# Backscattering and the critical length in a uniform field

## Premises and conventions

Electrons enter the channel of a model fin FET at the top of the source barrier, $x=0$, and leave at the drain end, $x=L$. Here $q>0$ is the elementary charge and $E>0$ the magnitude of a uniform field. The force $qE$ on an electron points toward the drain, so its potential energy is $-qEx$. Write

$$\beta=\frac{qE}{kT},\qquad u=\beta L .$$

The steady fluxes $F^+(x)$ toward the drain and $F^-(x)$ toward the source are both counted as positive, in electrons per second. Electrons are neither created nor lost in the channel.

The mean free path $\lambda$ is defined by a thin slab: of the forward flux entering a slab of thickness $d$, the fraction $d/\lambda$ is turned back, to first order in $d$. It is the same at every $x$.

The electrons are nondegenerate and the temperature $T$ is uniform. In equilibrium the density then varies as $e^{\beta x}$. Each directed flux is half the density times one thermal velocity (times the cross-section), so

$$F^+_{\rm eq}(x)=F^-_{\rm eq}(x)=F_0\,e^{\beta x}.$$

"Near equilibrium" means that the scattering coefficients under bias are the ones that satisfy detailed balance in this equilibrium state.

The backscattering coefficient is $r=F^-(0)/F^+(0)$ when no flux is injected at the drain, $F^-(L)=0$. The result to be derived is

$$\boxed{\,r=\frac{\ell}{\ell+\lambda},\qquad \ell=\frac{kT}{qE}\left(1-e^{-qEL/kT}\right)\,}$$

The length $\ell$ is called the critical length.

## Route 1: differential flux equations

Let $1/\lambda$ be the rate per unit length at which forward flux is turned back, and $\xi'$ the rate at which backward flux is turned forward. Counting gains and losses of $F^+$ gives

$$\frac{dF^+}{dx}=-\frac{F^+}{\lambda}+\xi'F^- .$$

Conservation makes $J=F^+-F^-$ independent of $x$, so $dF^-/dx$ has the same right-hand side.

**Pause and predict.** The field helps forward motion. Which is larger, $\xi'$ or $1/\lambda$, and by how much?

**Answer.** Insert the equilibrium fluxes. The left side is $\beta F_0e^{\beta x}$ and the right side is $(\xi'-1/\lambda)F_0e^{\beta x}$. Hence

$$\xi'=\frac1\lambda+\beta .$$

The backward flux is turned around at the larger rate, and the excess is $qE/kT$.

Now replace $F^+$ by $F^-+J$ in the equation for $F^-$:

$$\frac{dF^-}{dx}=-\frac{F^-+J}{\lambda}+\left(\frac1\lambda+\beta\right)F^-=\beta F^--\frac J\lambda .$$

**Pause and predict.** Which factor turns the terms in $F^-$ into a single derivative?

**Answer.** Multiplication by $e^{-\beta x}$ gives

$$\frac{d}{dx}\left(e^{-\beta x}F^-\right)=-\frac J\lambda\,e^{-\beta x}.$$

Integrate from $0$ to $L$ and use $F^-(L)=0$:

$$F^-(0)=\frac J\lambda\int_0^L e^{-\beta x}\,dx=\frac J\lambda\,\frac{1-e^{-\beta L}}{\beta}=\frac{J\ell}{\lambda}.$$

The incident flux is $F^+(0)=J+F^-(0)=J(1+\ell/\lambda)$. The ratio of the two is

$$r=\frac{\ell/\lambda}{1+\ell/\lambda}=\frac{\ell}{\ell+\lambda}.$$

## Route 2: a chain of slabs

This route uses no differential equation. It joins finite segments through their transmissions.

A segment transmits the fraction $\mathcal T$ of flux arriving from the source side and $\mathcal T'$ of flux arriving from the drain side. The rest is reflected: $R=1-\mathcal T$ and $R'=1-\mathcal T'$.

**Pause and predict.** How does detailed balance link $\mathcal T'$ to $\mathcal T$ for a segment of length $L_1$?

**Answer.** In equilibrium the incoming fluxes are in the ratio $1:e^{\beta L_1}$, and the transmitted fluxes must cancel. Therefore $\mathcal T=\mathcal T'e^{\beta L_1}$, or

$$\mathcal T'=\mathcal T\,e^{-\beta L_1}.$$

Place segment 2 on the drain side of segment 1. Flux that passes segment 1 may bounce between the two any number of times before it leaves, and the fluxes add:

$$\mathcal T_{12}=\mathcal T_1\mathcal T_2\left[1+R_1'R_2+(R_1'R_2)^2+\cdots\right]=\frac{\mathcal T_1\mathcal T_2}{1-R_1'R_2}.$$

Since $1-R_1'R_2=\mathcal T_1'+\mathcal T_2-\mathcal T_1'\mathcal T_2$, the reciprocal is

$$\frac1{\mathcal T_{12}}=\frac1{\mathcal T_1}+\frac{\mathcal T_1'}{\mathcal T_1}\left(\frac1{\mathcal T_2}-1\right).$$

Define $s=R/\mathcal T=1/\mathcal T-1$. Subtracting 1 and using detailed balance gives the joining rule

$$s_{12}=s_1+e^{-\beta L_1}s_2 .$$

**Pause and predict.** Cut the channel into $N$ equal slabs of thickness $d=L/N$. What series appears?

**Answer.** The slab that follows $k$ others carries the weight $e^{-k\beta d}$. With $s_d$ the value of $s$ for one slab, the series is geometric:

$$s=s_d\sum_{k=0}^{N-1}e^{-k\beta d}=s_d\,\frac{1-e^{-\beta L}}{1-e^{-\beta d}} .$$

By the definition of $\lambda$, a thin slab has $R=d/\lambda$ to first order, so $s_d=d/\lambda$ to the same order. As $N\to\infty$, $d/(1-e^{-\beta d})\to1/\beta$, and

$$s=\frac{1}{\lambda}\,\frac{1-e^{-\beta L}}{\beta}=\frac\ell\lambda .$$

Because $s=r/(1-r)$, solving for $r$ gives $r=s/(1+s)=\ell/(\ell+\lambda)$.

## What each route assumes

Both routes use the premises stated at the start: steady state, conserved electrons, nondegenerate statistics, uniform $T$, $E$ and $\lambda$, and coefficients that obey detailed balance.

- **Route 1** also assumes that scattering is local, with a turning rate per unit length at each $x$ that multiplies the total directed flux there. Detailed balance enters as a difference of two local rates.
- **Route 2** also assumes that fluxes, not wave amplitudes, add at each junction, and that a segment's transmission does not depend on how the arriving flux was last scattered. Detailed balance enters as a ratio of two transmissions.

## The two limits

**Pause and predict.** What does $\ell$ become when $u\to0$ at fixed $L$, and when $u\to\infty$?

**Answer.** For small $u$, $1-e^{-u}=u-u^2/2+\cdots$, so $\ell\to L$. For large $u$ the exponential vanishes, and the ratio of $\ell$ to $kT/(qE)$ tends to 1. That length is the kT layer, the distance over which the potential energy falls by $kT$.

The integral $\ell=\int_0^Le^{-\beta x}dx$ joins the two cases. Scattering at $x$ contributes to $r/(1-r)$ with weight $e^{-\beta x}$, so a slab near the source counts more than an equal slab near the drain.

## The fin FET at 50 mV drain bias

Take a model channel of length 20 nm at 300 K, with an assumed mean free path of 15 nm. Let the whole drain bias $V$ fall uniformly along the channel, so that $E=V/L$ and $u=qV/kT$.

**Pause and predict.** Will replacing $\ell$ by $L$, or by the kT-layer length, make $r$ too large or too small?

| Quantity | Value |
|---|---|
| Field $E$ | 25000 V/cm |
| $u=qV/kT$ | 1.93 |
| kT-layer length $kT/(qE)$ | 10.3 nm |
| Critical length $\ell$ | 8.85 nm |
| Backscattering coefficient $r$ | 0.371 |
| $r$ if $\ell$ is replaced by $L$ | 0.571 |
| $r$ if $\ell$ is replaced by $kT/(qE)$ | 0.408 |

**Answer.** Both replacements make $r$ too large, because $1-e^{-u}$ is smaller than $u$ and smaller than 1, and $r$ grows with $\ell$.

Replacing $\ell$ by $L$ or by $kT/(qE)$ makes $r$ too large at every bias, as the plot of $r$ against $V$ shows for the same channel, with $L$ = 20 nm, $T$ = 300 K and $\lambda$ = 15 nm held fixed. The full result follows the constant value for $\ell=L$ at low bias and approaches the kT-layer curve at high bias. The two approximations cross at $V=kT/q$, here 25.9 mV, where the full $r$ lies clearly below both.

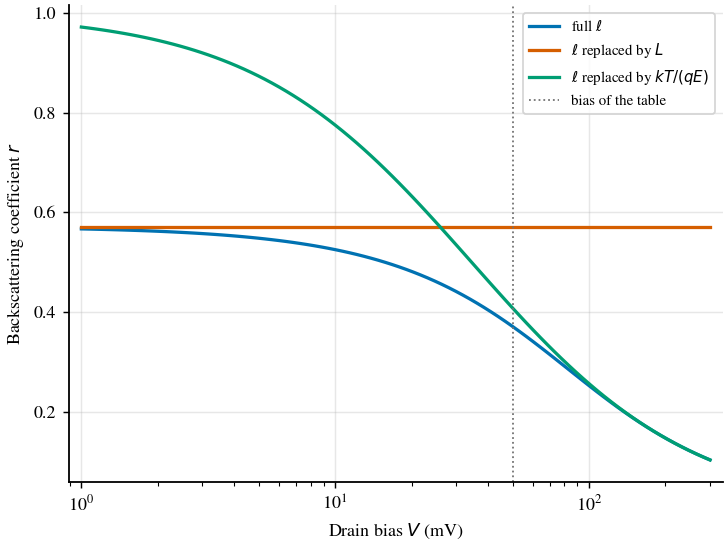

The drain also injects electrons. Let both contacts be ideal reservoirs with the same density of states. The drain Fermi level and the band edge at $x=L$ both lie $qV$ below their source-side values, so each reservoir injects the same flux $F_s$.

**Pause and predict.** What net flux results?

**Answer.** The flux equations are linear, so the two injected streams superpose. With $\mathcal T=1-r$ and $\mathcal T'=\mathcal T e^{-u}$,

$$J=(\mathcal T-\mathcal T')F_s=(1-r)\left(1-e^{-qV/kT}\right)F_s .$$

For the model channel $J/F_s$ is 0.538, whereas source injection alone would give $1-r$, which is 0.629. The coefficient $r$ describes the source-injected stream, and the factor $1-e^{-qV/kT}$ accounts for the drain-injected one.